\section*{Single-mode width of an energy-trapping electrode, inferred from two resonances}

\subsection*{Problem}

A long chromium--gold electrode strip covers $|x|<L/2$ on a lithium tantalate plate. The plate is modelled as linear, lossless and laterally unbounded. It carries one thickness vibration, whose amplitude $u(x)e^{-i\omega t}$ is uniform along the strip and obeys
\begin{equation}
-\frac{d}{dx}\left(c^2\frac{du}{dx}\right)+\omega_c^2\,u=\omega^2u .
\label{eq:wave}
\end{equation}
The cutoff $\omega_c$ and the lateral speed $c>0$ take the constant values $\omega_e$, $c_e$ under the strip and $\omega_f>\omega_e$, $c_f$ outside it. Each region thus has the dispersion $\omega^2=\omega_c^2+c^2k^2$, and $u$ and $c^2\,du/dx$ are continuous at the edges. A mode is called trapped if it decays on both sides. Drive and pickup are uniform over the strip, so a mode appears as a resonance if the integral of $u$ over the strip is nonzero. Frequencies are written $f=\omega/2\pi$.

The following readings are made for the exercise, and the parameters drawn from them are those of the model plate. The bare plate has its cutoff at $f_f=100.000$~MHz. A test strip of width $L=250$~$\mu$m shows two resonances below $f_f$, at 98.099~MHz and 99.544~MHz. The standard uncertainty is 0.005~MHz for each frequency and 1~$\mu$m for the width. For the numerical work the speed ratio $\gamma=c_f/c_e$ is assumed to be 1, with an assumed standard uncertainty of 0.05. All five errors are independent.

\begin{enumerate}
\item[(a)] For arbitrary $\gamma$, find the largest width $L_1$ at which a strip traps a single mode.
\item[(b)] Show that the readings determine $f_e$, $c_e$ and $L_1$ uniquely at the assumed $\gamma$, and evaluate them.
\item[(c)] Carry the five uncertainties through to first order.
\item[(d)] Decide whether strips of widths 90~$\mu$m and 150~$\mu$m, with the same plate and metal layers, trap a single mode.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Counting the trapped modes}

Multiplying \eqref{eq:wave} by a real, decaying $u$ and integrating by parts gives
\begin{equation}
\omega^2\int u^2\,dx=\int\left(c^2u'^2+\omega_c^2u^2\right)dx>\omega_e^2\int u^2\,dx .
\end{equation}
Decay outside the strip requires $\omega<\omega_f$, so trapped modes lie in $\omega_e<\omega<\omega_f$. Since \eqref{eq:wave} is symmetric under $x\to-x$, the modes can be taken even or odd. They vary as $\cos kx$ or $\sin kx$ under the strip and as $e^{-\kappa|x|}$ outside, with $c_e^2k^2=\omega^2-\omega_e^2$ and $c_f^2\kappa^2=\omega_f^2-\omega^2$. Continuity of $c^2u'/u$ at $x=L/2$ requires
\begin{equation}
c_e^2k\tan\frac{kL}{2}=c_f^2\kappa\quad\text{(even)},\qquad
-c_e^2k\cot\frac{kL}{2}=c_f^2\kappa\quad\text{(odd)}.
\label{eq:match}
\end{equation}
Introduce an angle $0<\varphi<\pi/2$ and a dimensionless width $V$ by
\begin{equation}
c_ek=\Omega\cos\varphi,\qquad c_f\kappa=\Omega\sin\varphi,\qquad
\Omega=\sqrt{\omega_f^2-\omega_e^2},\qquad V=\frac{\Omega L}{c_e}.
\end{equation}
Then $kL=V\cos\varphi$ and $c_f^2\kappa/(c_e^2k)=\gamma\tan\varphi$, and the two conditions \eqref{eq:match} merge into
\begin{equation}
V\cos\varphi_n=n\pi+2\arctan(\gamma\tan\varphi_n),\qquad n=0,1,2,\dots,
\label{eq:phase}
\end{equation}
where even $n$ belongs to even modes and odd $n$ to odd modes. The frequencies follow from
\begin{equation}
f_f^2-f_n^2=Ds_n^2,\qquad D=f_f^2-f_e^2,\qquad s_n=\sin\varphi_n .
\label{eq:freq}
\end{equation}

As $\varphi_n$ runs from $0$ to $\pi/2$, the left side of \eqref{eq:phase} falls from $V$ to $0$, while the right side rises from $n\pi$ to $(n+1)\pi$. There is therefore one root if $V>n\pi$ and none otherwise. A larger $n$ has a smaller angle and hence a higher frequency. Mode $0$ is trapped at every width, and it is the sole trapped mode if and only if $V\le\pi$:
\begin{equation}
\frac{L\sqrt{\omega_f^2-\omega_e^2}}{c_e}\le\pi,\qquad\text{that is,}\qquad
L\le L_1=\frac{c_e}{2\sqrt{f_f^2-f_e^2}} .
\label{eq:single}
\end{equation}
At equality the odd solution has $\kappa=0$ and does not decay. The criterion contains the speed under the electrode and is independent of $c_f$.

\subsubsection*{(b) Inversion}

The integral of an odd mode over the strip vanishes. That of an even mode is $(2/k)\sin(kL/2)$, which is nonzero because \eqref{eq:phase} places $kL/2$ strictly between $n\pi/2$ and $(n+1)\pi/2$. The two resonances are therefore $f_0$ and $f_2$, in ascending order. Their ratio of distances from the cutoff eliminates $D$ from \eqref{eq:freq}:
\begin{equation}
r=\sqrt{\frac{f_f^2-f_2^2}{f_f^2-f_0^2}}=\frac{s_2}{s_0}=0.4916.
\label{eq:ratio}
\end{equation}

For $\gamma=1$, equation \eqref{eq:phase} reads $V\cos\varphi_n=n\pi+2\varphi_n$. Varying \eqref{eq:phase} about this value of $\gamma$ gives
\begin{equation}
\cos\varphi_n\,\delta V-Vs_n\,\delta\varphi_n=2\,\delta\varphi_n+2s_n\cos\varphi_n\,\delta\gamma ,
\end{equation}
and with $\delta\ln s_n=\cot\varphi_n\,\delta\varphi_n$,
\begin{equation}
\delta\ln s_n=g_n\,(\delta V-2s_n\,\delta\gamma),\qquad
g_n=\frac{1-s_n^2}{s_n(2+Vs_n)} .
\label{eq:vary}
\end{equation}
At fixed $V$ the expression for $g_n$ decreases with $s_n$. Since $s_2<s_0$, it follows that $d\ln r/dV=g_2-g_0>0$. Moreover $r\to0$ as $V$ falls to $2\pi$, where $\varphi_2\to0$, and $r\to1$ as $V\to\infty$, where both angles tend to $\pi/2$. Each $r$ between $0$ and $1$ thus fixes one value of $V$.

Eliminating $V$ between the equations for $n=0$ and $n=2$ leaves one equation for $\varphi_0$,
\begin{equation}
(\pi+\varphi_2)\cos\varphi_0=\varphi_0\cos\varphi_2,\qquad
\varphi_2=\arcsin(r\sin\varphi_0).
\end{equation}
Its root is $\varphi_0=1.2591$, with $\varphi_2=0.4869$ (both in radians), so that $V=2\varphi_0/\cos\varphi_0=8.211$. Equation \eqref{eq:freq} gives $D=(f_f^2-f_0^2)/s_0^2=415.7$~MHz$^2$, and then
\begin{align}
f_e&=\sqrt{f_f^2-D}=97.900\ \text{MHz},\label{eq:fe}\\
c_e&=\frac{2\pi L\sqrt{D}}{V}=3.90\ \text{km/s},\label{eq:ce}\\
L_1&=\frac{\pi L}{V}=95.7\ \mu\text{m}.\label{eq:L1}
\end{align}
Because $2\pi<V<3\pi$, the test strip traps three modes, of which two are even, in agreement with the two resonances given. The undriven mode $n=1$ lies at 98.68~MHz.

\subsubsection*{(c) Propagation of errors}

Half the logarithmic variation of \eqref{eq:freq}, combined with \eqref{eq:vary}, gives for $n=0$ and $n=2$
\begin{equation}
\varepsilon_n\equiv\frac{f_f\,\delta f_f-f_n\,\delta f_n}{f_f^2-f_n^2}
=\eta+g_n(\delta V-2s_n\,\delta\gamma),\qquad \eta\equiv\frac{\delta D}{2D}.
\end{equation}
Here $g_0=0.0101$ and $g_2=0.2858$. The two linear equations have the solution
\begin{align}
\delta V&=\frac{\varepsilon_2-\varepsilon_0+2(g_2s_2-g_0s_0)\,\delta\gamma}{g_2-g_0},\label{eq:dV}\\
\eta&=\frac{g_2\varepsilon_0-g_0\varepsilon_2+2g_0g_2(s_0-s_2)\,\delta\gamma}{g_2-g_0}.
\end{align}
Varying \eqref{eq:fe}--\eqref{eq:L1} carries these into the results:
\begin{equation}
\delta f_e=\frac{f_f\,\delta f_f-D\eta}{f_e},\qquad
\frac{\delta c_e}{c_e}=\frac{\delta L}{L}-\frac{\delta V}{V}+\eta,\qquad
\frac{\delta L_1}{L_1}=\frac{\delta L}{L}-\frac{\delta V}{V}.
\end{equation}
A common relative error in the three frequencies makes $\varepsilon_0=\varepsilon_2$ and, by \eqref{eq:dV}, leaves $V$ and $L_1$ unchanged.

Each of the first five rows of the table gives the shifts produced by raising one input by its standard uncertainty. Since the inputs are independent, the combined standard uncertainty is the root of the sum of squares of a column.

\begin{center}
\begin{tabular}{lrrr}
\hline
Input & $\delta f_e$ (kHz) & $\delta c_e$ (m/s) & $\delta L_1$ ($\mu$m)\\
\hline
$f_f$ & $0.1$ & $-2.6$ & $-0.18$\\
$f_0$ & $5.7$ & $-7.5$ & $-0.06$\\
$f_2$ & $-0.8$ & $10.2$ & $0.23$\\
$L$ & $0$ & $15.6$ & $0.38$\\
$\gamma$ & $-2.1$ & $-19.4$ & $-0.52$\\
\hline
Combined & $6.2$ & $28.1$ & $0.71$\\
\hline
\end{tabular}
\end{center}

The inferred parameters are
\begin{align}
f_e&=(97.900\pm0.006)\ \text{MHz},\\
c_e&=(3.90\pm0.03)\ \text{km/s},\\
L_1&=(95.7\pm0.7)\ \mu\text{m}.
\end{align}
The largest single contribution to the uncertainty of $L_1$ comes from the assumed speed ratio; the four readings alone give 0.48~$\mu$m. The ratio $\gamma$ is absent from the criterion \eqref{eq:single}, but it enters the inferred $L_1$ because the resonances used to find $V$ depend on it through \eqref{eq:phase}.

\subsubsection*{(d) The two proposed strips}

With the same cutoffs and speeds, a strip of width $L'$ has $V=\pi L'/L_1$ and traps mode $n$ if $L'>nL_1$. The proposed widths are taken as free of error.

The strip of width 90~$\mu$m has $V/\pi=0.941$. It lies below $L_1$ by 7.9 standard uncertainties and traps a single mode.

The strip of width 150~$\mu$m has $V/\pi=1.57$. It lies between $L_1$ and $2L_1$, more than five standard uncertainties from either bound, and traps two modes. Equations \eqref{eq:phase} and \eqref{eq:freq} put the even mode at 98.33~MHz and the undriven odd mode at 99.45~MHz. This strip shows a single resonance below $f_f$, as does every strip up to the width $2L_1$, yet it fails the single-mode condition $L'\le L_1$.

The undriven odd mode $n=1$ drops below the cutoff $f_f$ at $L_1$, whereas the second resonance, $n=2$, does so only at $2L_1$. The figure shows the frequencies from \eqref{eq:phase} and \eqref{eq:freq} against the strip width on a logarithmic axis, for $\gamma=1$, $f_e=97.900$~MHz and $c_e=3.90$~km/s, with each mode drawn at $f_f=100.000$~MHz where it is not yet trapped. The two points are the readings on the test strip of width 250~$\mu$m.

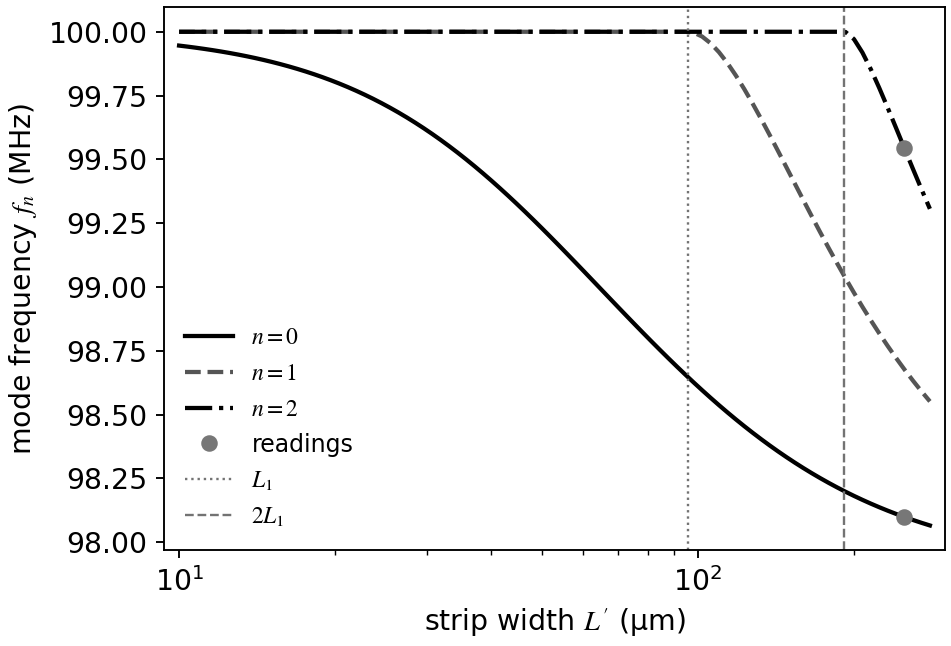

